The image log-slope bound from band limitation: a wrong attempt and its repair

The first attempt in these notes is wrong. It gives the intensity the cutoff NA/λ, which belongs to the field, and so arrives at a ceiling on the image log slope that is half the true one. Its lines carry the letter W. The mended result is (11).

1. Premises and notation

I want an upper limit on the steepness of an aerial image that holds for any source and any thin mask, so that it binds every outcome of inverse lithography or source-mask optimisation. The setting is dry ArF imaging with wavelength λ = 193 nm and numerical aperture NA = 0.85. Dry means that I take the refractive index of the image space as 1. An edge prints where the intensity is the fraction τ = 0.5 of its maximum Imax.

Lengths and spatial frequencies refer to the wafer side. A frequency f counts cycles per unit length, and ω = 2πf is the angular frequency. The field is scalar. The mask is thin: it multiplies the incident wave by a complex transmission t that does not depend on the direction of incidence. To begin with, the mask is periodic, with a cell of any size and content, and the source is a finite set of mutually incoherent points j with weights Sⱼ ≥ 0 that add up to 1.

Each source point lights the mask with a tilted plane wave of unit amplitude. A diffraction order leaves with a frequency vector equal to the tilt plus the mask frequency. The pupil multiplies it by a bounded complex factor, which may contain defocus and aberrations and which is zero when the length of that vector exceeds NA/λ. Orders on the rim count as passed.

Let x run along any straight line in the image plane, and let a prime denote d/dx. A component of a vector cannot exceed its length, so on this line the field from source point j is a finite sum over orders m,

Eⱼ(x) = Σₘ aⱼₘ exp(2πi fⱼₘ x), with |fⱼₘ| ≤ NA/λ,   (1)

and the intensity is

I(x) = Σⱼ Sⱼ |Eⱼ(x)|².   (2)

Imax is the least upper bound of I on the whole line, so 0 ≤ I ≤ Imax. The image log slope is L = |I′|/I, defined where I > 0. I abbreviate the angular cutoff of the field as κ = 2πNA/λ.

My tool is the Bernstein–Szegő inequality. If a real function F is a sum of waves exp(iωx) with |ω| ≤ σ, and if |F| ≤ M on the whole line, then at every point

F′² + σ²F² ≤ σ²M².   (3)

I prove it in section 5.

2. The wrong attempt

The pupil passes nothing above NA/λ. I conclude, wrongly, that the image contains nothing above NA/λ either:

I is a sum of waves with |ω| ≤ κ.   (W1, wrong)

To use the lower limit on I as well as the upper one, I centre the intensity. Subtracting a constant adds nothing but zero frequency, so I set

F = I − Imax/2, M = Imax/2, σ = κ.   (W2, wrong in σ)

The difference of squares is M² − F² = I(Imax − I), and (3) becomes

I′² ≤ κ² I(Imax − I).   (W3, wrong)

Taking the root and dividing by I gives

L ≤ (2πNA/λ) √(Imax/I − 1).   (W4, wrong)

At the threshold τ = 0.5 the square root equals 1. My wrong answer is therefore that no source and no mask can give a log slope above 0.0277 nm⁻¹ at the printed edge.

The formula has the dimension of an inverse length, it is unchanged when I and Imax are scaled together, and it gives zero slope at the maximum. Any constant multiple of it has the same three properties, so these checks say nothing about its prefactor.

3. The symptom

A ceiling claimed for all sources and masks falls to a single image that exceeds it. I build model images from (1) and (2), assuming a pupil factor of 1 everywhere inside the rim.

Image A comes from an alternating phase mask lit by one source point on the axis. The transmission is +1 for |x| < p/2 and −1 for p/2 < |x| < p, repeated with period 2p. Its Fourier series is

t(x) = (4/π)[cos(πx/p) − (1/3) cos(3πx/p) + …].

The first orders lie at ±1/(2p) and the third at ±3/(2p). The pupil passes the first and blocks all higher ones when λ/(2NA) ≤ p < 3λ/(2NA), that is, from 114 nm up to 341 nm. In that range

I(x) = Imax cos²(πx/p), with Imax = 16/π².   (4)

The image has pitch p. Differentiating and using tan² = 1/cos² − 1, I find

L = (2π/p) |tan(πx/p)| = (2π/p) √(Imax/I − 1).   (5)

For an assumed pitch p = 160 nm, the slope at threshold is 0.0393 nm⁻¹. This is 1.42 times the supposed ceiling. Two plane waves, both inside the pupil and with no optimisation at all, have beaten a limit that was meant to bind every optimiser. That is the symptom.

To see whether the phase mask is to blame, I try a binary mask with equal lines and spaces. Its zeroth order has amplitude 1/2 and its first orders have amplitude 1/π each.

Image B uses this mask at the same pitch p, with two source points of equal weight at tilts ±1/(2p). Each point sends the zeroth order and one first order through the pupil, at frequencies ±1/(2p), and both give the same intensity:

I(x) = 1/4 + 1/π² + (1/π) cos(2πx/p), with Imax = (1/2 + 1/π)².

At the threshold, the phase φ = 2πx/p, taken between 0 and π, obeys cos φ = π(τImax − 1/4 − 1/π²). The log slope there is L = 2 sin φ/(pτImax) = 0.0373 nm⁻¹.

Image C uses the binary mask at an assumed pitch q = 240 nm, lit on the axis. The zeroth and both first orders pass, so

E(x) = 1/2 + (2/π) cos(2πx/q), with Imax = (1/2 + 2/π)².

At the threshold, φ = 2πx/q obeys cos φ = (π/2)[√(τImax) − 1/2]. The log slope is L = 2|E′/E| = 8 sin φ/[q√(τImax)] = 0.0365 nm⁻¹.

Both values exceed (W4). The failure thus occurs with and without phase shifters, and with one source point as well as two.

The form of the failure tells me where to look. Equations (5) and (W4) have the same dependence on I, and their ratio is λ/(pNA) at every intensity level. This ratio exceeds 1 for pitches below λ/NA = 227 nm, and it reaches 2 at the smallest pitch the pupil transmits. Had I tried image A with a pitch between 227 nm and 341 nm, it would have obeyed (W4) and hidden the mistake. A violation that is independent of level and grows to a factor of 2 at the resolution limit points to the bandwidth σ.

The pitch p runs in the plot over the range in which (4) holds, and the curves give the log slope at threshold of images A and B for λ = 193 nm, NA = 0.85 and τ = 0.5. Both slopes grow as 1/p when the pitch shrinks: image A crosses the wrong ceiling (W4) at λ/NA = 227 nm, and image B at a slightly smaller pitch. Neither exceeds the mended ceiling (11) of 0.0553 nm⁻¹, which I derive in section 5 and which image A reaches at the smallest pitch, 114 nm.

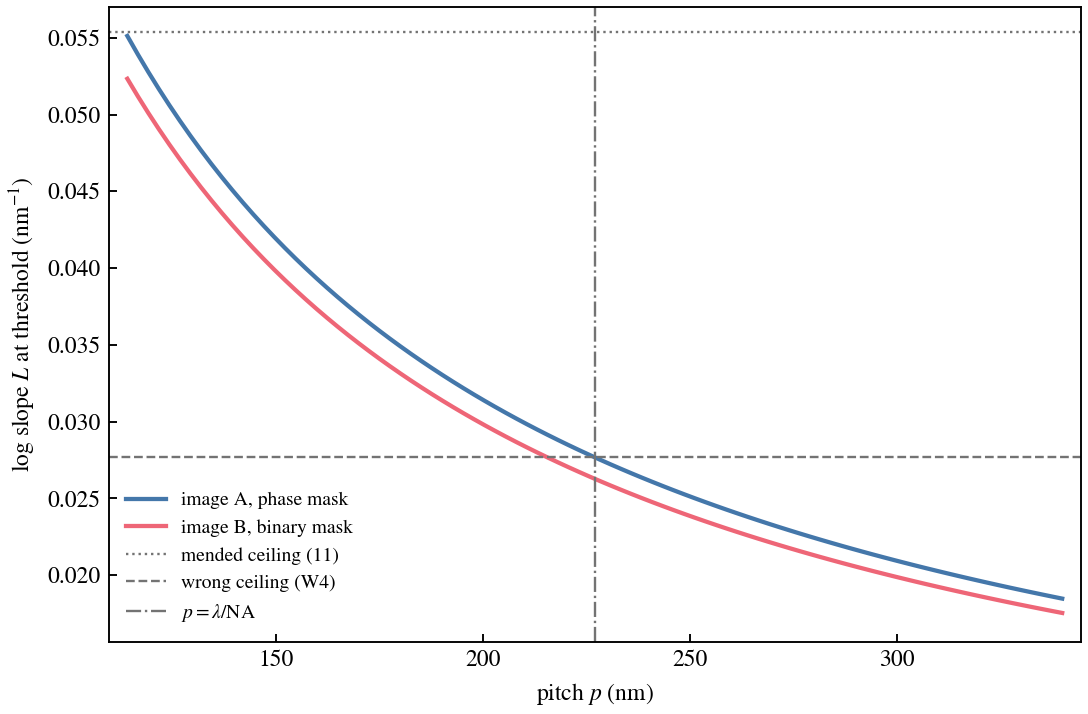

4. The faulty line

The faulty line is (W1). The pupil acts on the field, and the intensity is formed afterwards by squaring. Inserting (1) into (2), with a star for the complex conjugate, gives

I(x) = Σⱼ Sⱼ Σₘ Σₙ aⱼₘ aⱼₙ* exp[2πi(fⱼₘ − fⱼₙ)x].   (6)

The frequencies of the intensity are differences of two field frequencies. By the triangle inequality,

|fⱼₘ − fⱼₙ| ≤ 2NA/λ,   (7)

and equality holds for two orders at opposite ends of the pupil diameter along x. The sum over source points adds intensities, so it creates no further frequencies. The angular cutoff of I is 2κ = 4πNA/λ.

Image A shows this directly. Its field has frequencies of magnitude 1/(2p) = 0.00313 nm⁻¹, below the field cutoff of 0.00440 nm⁻¹. But cos²(πx/p) = [1 + cos(2πx/p)]/2, so its intensity contains 1/p = 0.00625 nm⁻¹. This lies above the field cutoff and below the intensity cutoff of 0.00881 nm⁻¹. Image B contains the same frequency. In image C, the two first orders beat to give the term (2/π²) cos(4πx/q), whose frequency 2/q also lies between the two cutoffs.

All three images violate the premise (W1). The algebra from (W2) to (W4) carries that false premise through to the answer.

5. The mended derivation

I first prove (3), to see where the bandwidth enters. Fix an angle α with 0 < α < π, and on −1 ≤ u ≤ 1 define

g(u) = (cos α + iu sin α) exp(−iαu).

Since g(−1) = g(1) = 1, this function extends to a continuous function of period 2. For each integer k put θₖ = α + kπ. With the integral taken from −1 to 1, the Fourier coefficient of exp(ikπu) is

(1/2) ∫ (cos α + iu sin α) exp(−iθₖu) du = sin(θₖ − α)/θₖ + sin α sin θₖ/θₖ².

The first term vanishes because θₖ − α = kπ. The second equals (−1)ᵏcₖ, where cₖ = sin²α/θₖ² is positive. These coefficients fall off as 1/k², so the Fourier series converges absolutely and uniformly to g. Multiplying it by exp(iαu) gives

cos α + iu sin α = Σₖ (−1)ᵏ cₖ exp(iθₖu), for |u| ≤ 1.   (8)

At u = 1 I have exp(iθₖ) = (−1)ᵏ exp(iα), and (8) reduces to Σₖ cₖ = 1.

Now take one wave exp(iωx) of F and put u = ω/σ. This is the step that needs |ω| ≤ σ. On this wave, multiplication by iu is differentiation divided by σ, and multiplication by exp(iθₖu) is a shift of x by θₖ/σ. Adding up all the waves of F, I obtain

F(x) cos α + [F′(x)/σ] sin α = Σₖ (−1)ᵏ cₖ F(x + θₖ/σ).   (9)

Every value of F on the right has modulus at most M, and the weights cₖ add up to 1. The left side therefore has modulus at most M. By continuity this also holds at α = 0 and α = π. Replacing α by α + π reverses the sign of the left side, so the estimate holds for every α. The maximum of the left side over α is √(F² + F′²/σ²), and (3) follows.

This proof shows how (W1) does its damage. With σ = κ, the oscillating part of image A has u = λ/(pNA) = 1.42, outside the interval on which (8) holds. For 1 < u < 3 the Fourier series returns g(u − 2) in place of g(u). At α = π/2 the right side of (8) then sums to i(2 − u), while the left side is iu. The series that I was bounding represents a slope factor of 0.581, where the image has 1.42.

Now I apply (3) with the bandwidth that (7) supplies:

F = I − Imax/2, M = Imax/2, σ = 2κ.

Using M² − F² = I(Imax − I) as before, I get

I′² ≤ 4κ² I(Imax − I),   (10)

and hence, wherever I > 0,

L = |dI/dx|/I ≤ (4πNA/λ) √(Imax/I − 1).   (11)

Neither the source weights, nor the mask amplitudes, nor the pupil factor appear in (11). An optimiser that varies them produces another image of the form (6), which obeys (11) with its own Imax. The steps remain valid when the finite sums become integrals with absolutely integrable amplitudes, since sums and integrals may then be interchanged. This admits a continuous source of finite total weight. It also admits an isolated pattern of finite extent on a uniform background, whose spectrum is one plane wave plus a bounded function, cut off by the pupil.

The prefactor cannot be lowered. At p = λ/(2NA) = 114 nm the two orders of image A lie on the rim, and 2π/p = 4πNA/λ. Equation (5) then meets (11) with equality at every intensity level.

As a cross-check I derive (10) again, this time using the field cutoff on a quantity that has it. Fix a point x₀ with I(x₀) > 0 and define

G(x) = Re[Σⱼ Sⱼ Eⱼ*(x₀) Eⱼ(x)]/√I(x₀).

G is real and linear in the fields Eⱼ(x), so its angular frequencies obey |ω| ≤ κ. The Cauchy–Schwarz inequality gives |G(x)| ≤ √I(x) ≤ √Imax. At x₀ the function and its derivative are

G = √I and G′ = I′/(2√I).

Inequality (3) with σ = κ and M = √Imax now reads

I′²/(4I) + κ²I ≤ κ²Imax,

which rearranges to (10). In this route the factor of 2 comes from differentiating a square, and in the first route it came from the difference frequencies. The wrong attempt included it in neither way.

The premise that Imax bounds the whole line is needed, because (9) draws on values of F arbitrarily far from x. To show that a local peak cannot replace it, I take the mask

t(x) = [cos(2πx/q) − b]/(1 + b),

with the same q and an assumed b = 0.9, lit on the axis. All three of its orders pass, so E = t. The global maximum of the intensity is 1, and there is a weak local peak of height (1 − b)²/(1 + b)² at x = 0. At the fraction τ of that local peak, on its flank, the phase φ = 2πx/q obeys cos φ = b + (1 − b)√τ, and

L = 4π sin φ/[q(1 − b)√τ] = 0.178 nm⁻¹.

This exceeds the 0.0553 nm⁻¹ that I would get by putting the local peak into (11). With the global maximum, (11) allows 1.49 nm⁻¹ at that intensity, and the image obeys it.

6. The size of the error

The right side of (W4) is half the right side of (11) at every intensity level. For λ = 193 nm, NA = 0.85 and τ = 0.5, the two ceilings on the log slope are:

Wrong, from (W4): 0.0277 nm⁻¹.
Mended, from (11): 0.0553 nm⁻¹.

The three model images all fall in the range that the wrong attempt forbids and the mended bound allows:

Image A: 1.42 times the wrong ceiling, 0.710 of the mended one.
Image B: 1.35 times the wrong ceiling, 0.674 of the mended one.
Image C: 1.32 times the wrong ceiling, 0.659 of the mended one.

To admit image A, (W4) would demand a numerical aperture of at least λ/p = 1.21. A dry system has NA ≤ 1, so I would have called for immersion to obtain a slope that the dry model delivers at NA = 0.85.

The normalised image log slope is wL, where w is the feature width. For w = p/2 = 80 nm the wrong ceiling is 2.21 and the mended one is 4.43. Image A prints this width at the threshold and has wL = π.

The error also carries into dose sensitivity. I take a constant-threshold model in which an edge lies where D·I(x) equals a fixed level. Here D is the relative dose, and D = 1 puts the edge at I = τImax. Differentiation gives |dx/d ln D| = 1/L. The two edges of a feature move in opposite directions, so with log slopes L₁ and L₂ at those edges,

|dw/d ln D| = 1/L₁ + 1/L₂ ≥ λ/[2πNA √(1/τ − 1)].   (12)

To first order in a dose change of 1 %, the width therefore changes by at least 0.361 nm. The wrong attempt puts this floor at 0.723 nm, twice as high. Image A, with a change of 0.509 nm, lies between the two.

Finally, (10) limits how quickly an image can go from dark to bright. Define ψ = arcsin √(I/Imax). Where 0 < I < Imax,

|ψ′| = |I′|/[2√(I(Imax − I))] ≤ κ.

Passing from I = 0 to I = Imax changes ψ by π/2, which takes a distance of at least π/(2κ) = λ/(4NA). The wrong line (W3) would require twice that distance, 114 nm, although image A makes the passage in 80 nm. The true minimum distance is 56.8 nm, and the two-beam image with both orders on the rim of the pupil attains it.